# Choosing a sticking probability for a deep trench

A film grows from a thin gas on the walls of a closed trench of depth $L$ and width $w$. Each time a molecule hits a wall, it sticks with probability $s$; otherwise it flies off in a random direction. The gas supply above the trench is the same for all three values of $s$. Which value makes the film grow fastest at the wall's slowest point?

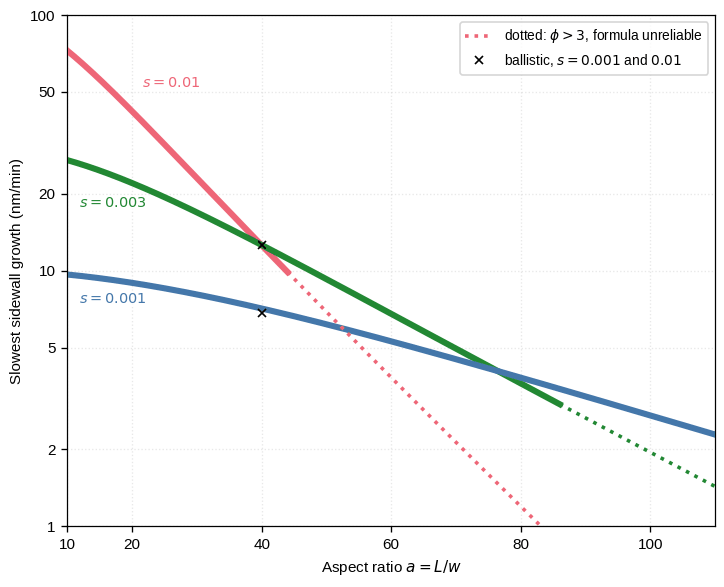

**Step 1: the start.** On a flat surface, growth is proportional to $s$: 10, 30 and 100 nm/min for the three values. This sets the order of the curves at the left edge. The salmon curve is already well below its flat value there, while the blue one has hardly dropped.

**Step 2: the loss with depth.** A molecule makes about $1/s$ hits before it sticks. Its path is a random walk, so the depth it reaches grows only as the square root of the number of hits, roughly as $1/\sqrt{s}$. Balancing diffusion into the trench against sticking, with no deposition on the floor, gives the growth at the bottom of the wall as the flat rate divided by $\cosh\phi$, where

$$\phi=a\sqrt{\frac{2s}{\ln a+\tfrac12}},\qquad a=\frac Lw.$$

**Step 3: the slopes.** Once $\phi$ is well above 1, $1/\cosh\phi\approx 2e^{-\phi}$, which is nearly a straight line on this logarithmic axis. Compare the solid lines as each falls from a fifth to a tenth of its flat rate. Salmon goes from 20 to 10 nm/min over about 11.5 units of $a$; green needs about 22 units to go from 6 to 3. Salmon is thus 1.9 times steeper. Most of that is the factor $\sqrt{0.01/0.003}\approx1.8$; the rest comes from $\ln a$, which is larger where green makes its fall and so flattens it a little.

**Step 4: the crossings.** A larger $s$ multiplies the growth by a fixed factor, but its penalty compounds with depth. The steeper line must therefore eventually lose. Follow whichever curve is on top from left to right: the lead changes twice, and each $s$ has its own range. For a trench with $a=60$, the middle value wins. Where salmon meets blue, green lies above both, so that crossing decides nothing.

How firm are the borders? The crosses come from a calculation that follows the straight flights between walls, without the diffusion approximation. At $a=40$ one lands on the salmon line and the other slightly below the blue. Green has no such check, and an error of a few percent in it would move the first border by a unit or two.

**Step 5: a tie that isn't one.** At the salmon–green crossing, both choices give about 12.6 nm/min at the slowest point. Yet the flat surface outside grows at 100 nm/min in one case and 30 in the other, about 8 times and 2.4 times faster than the slowest point. For equal growth deep down, the smaller $s$ gives the more even film.